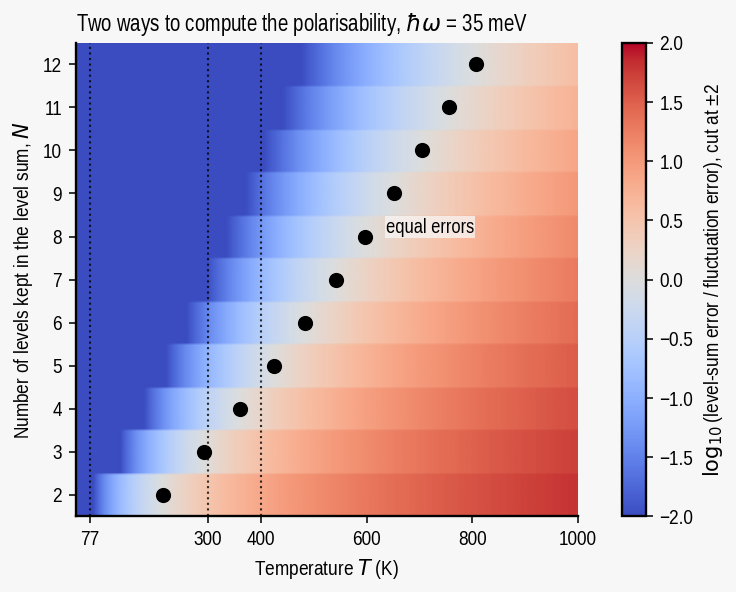

**Problem.** A particle of charge $q$ sits in a harmonic well of stiffness $k$, with level spacing $\hbar\omega=35$ meV. Its static polarisability is exactly $q^2/k$ at every temperature $T$, because a uniform field shifts the centre of the well and leaves the level spacings alone. That makes it a test bench for two approximate formulas, given here in units of $q^2/k$:

- **Level sum.** Perturbation theory over the lowest $N$ levels, with populations taken from the full ladder: $S_N=1-z^N-N(1-z)z^{N-1}$, where $z=e^{-\hbar\omega/k_BT}$.
- **Fluctuation formula.** The thermal variance of the dipole divided by $k_BT$, a classical relation fed with the quantum variance: $R=y\coth y$, where $y=\hbar\omega/2k_BT$.

A third option costs nothing extra: **the mean of the two**.

(a) Where on the map does the mean beat both parents?
(b) You can afford five levels. Which option do you choose at 300, 400 and 800 K?
(c) Do the black dots mark a fixed accuracy?

**Solution (a).** The two errors have opposite signs. Cutting the sum discards positive contributions, so $S_N<1$, while $y\coth y>1$ at any finite temperature. Call the sizes of the errors $a$ (larger) and $b$ (smaller). The mean is then wrong by $(a-b)/2$, which is less than $b$ when

$$a<3b.$$

On the colour bar this means a value between $-0.48$ and $+0.48$, since $\log_{10}3=0.48$. The mean therefore owns the pale diagonal band around the dots. The level sum owns the bluer side and the fluctuation formula the redder side.

**Solution (b).** Follow the row $N=5$ from left to right. At the 300 K line the colour is a clear blue, outside the band, so take the level sum. At the 400 K line the row has turned pale, and its black dot lies close by: take the mean. At 800 K it is firmly red: take the fluctuation formula.

The formulas confirm the three choices (exact value 1):

| $T$ (K) | Level sum, $N=5$ | Fluctuation | Mean |
|---|---|---|---|
| 300 | **0.982** | 1.148 | 1.07 |
| 400 | 0.939 | 1.084 | **1.01** |
| 800 | 0.660 | **1.021** | 0.84 |

The same five levels go from nearly sufficient to missing a third of the response. For the fluctuation formula, warming is a help: it approaches the classical limit, where it is exact.

**Solution (c).** Compare the lowest and highest dots, at about 215 K and 805 K. There $k_BT$ is 18.5 and 69.4 meV, so the fluctuation formula gives

$$R\approx1.28\quad\text{and}\quad R\approx1.02.$$

At a dot the level sum is wrong by the same amount, in the other direction. Both methods therefore miss by about 28% at the bottom of the chain and by only 2% at the top, although the colour under the dots is the same. The map ranks the methods; it does not grade them.

This also explains how the chain of dots runs. If a fixed number of $k_BT$ had to be covered by the ladder, $N$ would be proportional to $T$. Instead, $N\hbar\omega/k_BT$ grows along the chain:

$$\frac{2\times35}{18.5}\approx3.8\quad\longrightarrow\quad\frac{12\times35}{69.4}\approx6.1.$$

The level sum has to reach further up, relative to the thermal energy, because its competitor keeps improving. To draw level at higher temperature, it must meet a stricter standard.

**Using the result elsewhere.** The mean works here because the errors are known to oppose each other. In an anharmonic well, check their signs against a converged calculation before averaging: if both errors have the same sign, the mean can never beat the better parent.